In Rutherford scattering off a bare nucleus, the head-on distance is inversely proportional to the energy: a beam 16 times as energetic gets 16 times as close. Chlorine ions on an isolated silicon atom, modelled here with the screened ZBL repulsion, obey the same turning-point condition, $V(r)=E$, with $E$ the centre-of-mass collision energy. Classical deflection angles can be inverted to give $V$ at every distance outside that point. Which beam should supply them?

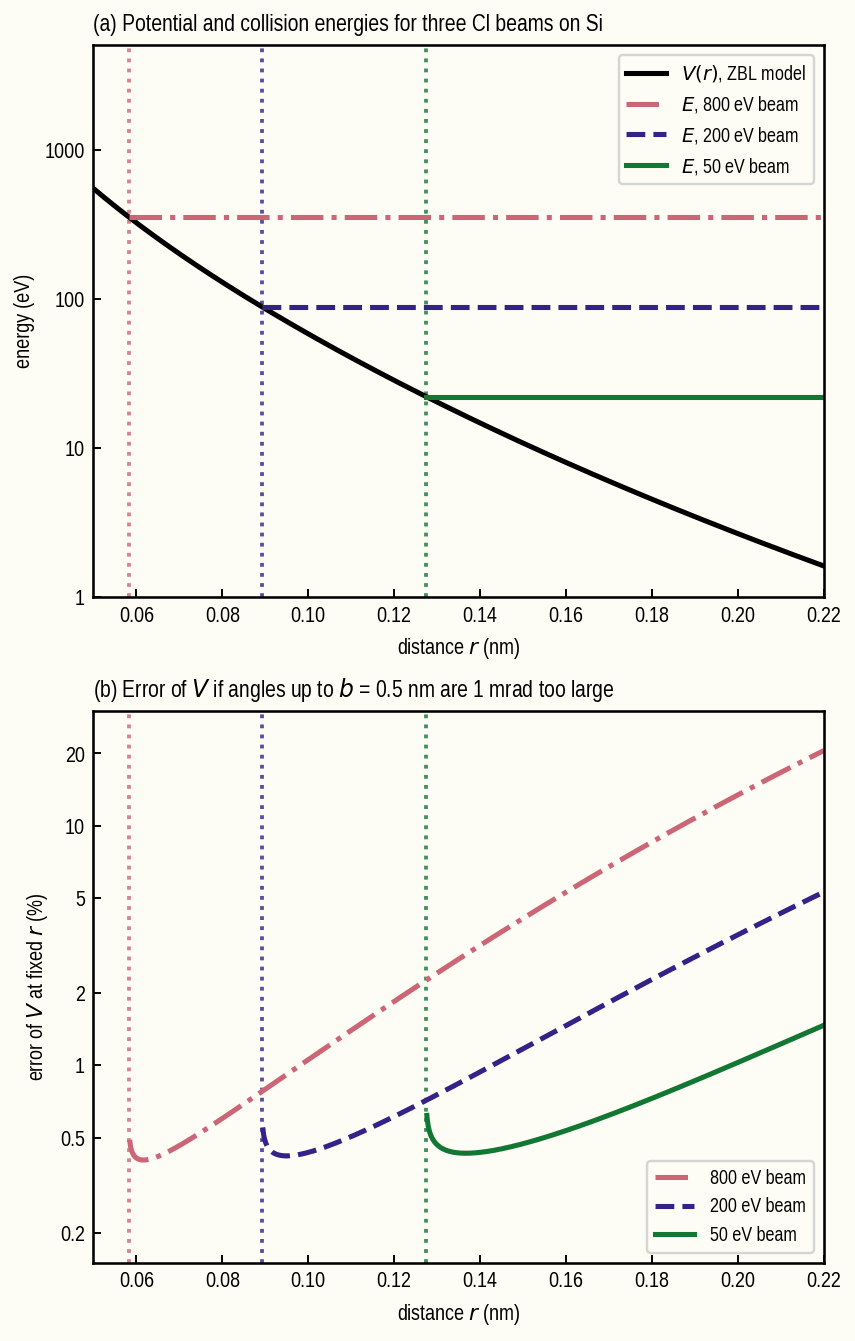

Compare the outermost dotted lines in (a). The same factor of 16 in energy shortens the reach by only a little over 2, as if $V$ fell on average like $r^{-3.5}$ between them. Depth is expensive in a screened potential.

Panel (b) shows the price farther out, assuming the same 1 mrad error in the centre-of-mass angles for each beam. To first order,

$$\frac{\delta V}{V}=\left[\frac{2(E-V)}{V}+\frac{r|V'|}{V}\right]\delta T,$$

where $\delta T$ is a weighted integral of the angle error over impact parameter. The first term carries over from Rutherford: surplus energy makes the deflection less sensitive to $V$. The second is exactly 1 for a Coulomb potential, but about 4 at the green dotted line. There the whole bracket is about 4 for 50 eV and 10 for 200 eV. Yet just right of that line green barely beats dark blue, because $\delta T$ diverges logarithmically at each beam's own turning point. The gap reaches a factor of 2 by 0.137 nm and 3.6 at the right edge, where $V\ll E$.

Each beam therefore has its own territory:

- **800 eV:** the only choice between the salmon and dark blue lines.
- **200 eV:** best between the dark blue and green lines.
- **50 eV:** best from the green line outwards.

The same divergence puts the handovers just outside the dotted lines. Follow the lowest available curve across (b) to see what combining the beams buys over using 800 eV alone. If the angles were instead wrong by a fixed percentage, the far-out advantage of the slow beam would largely disappear.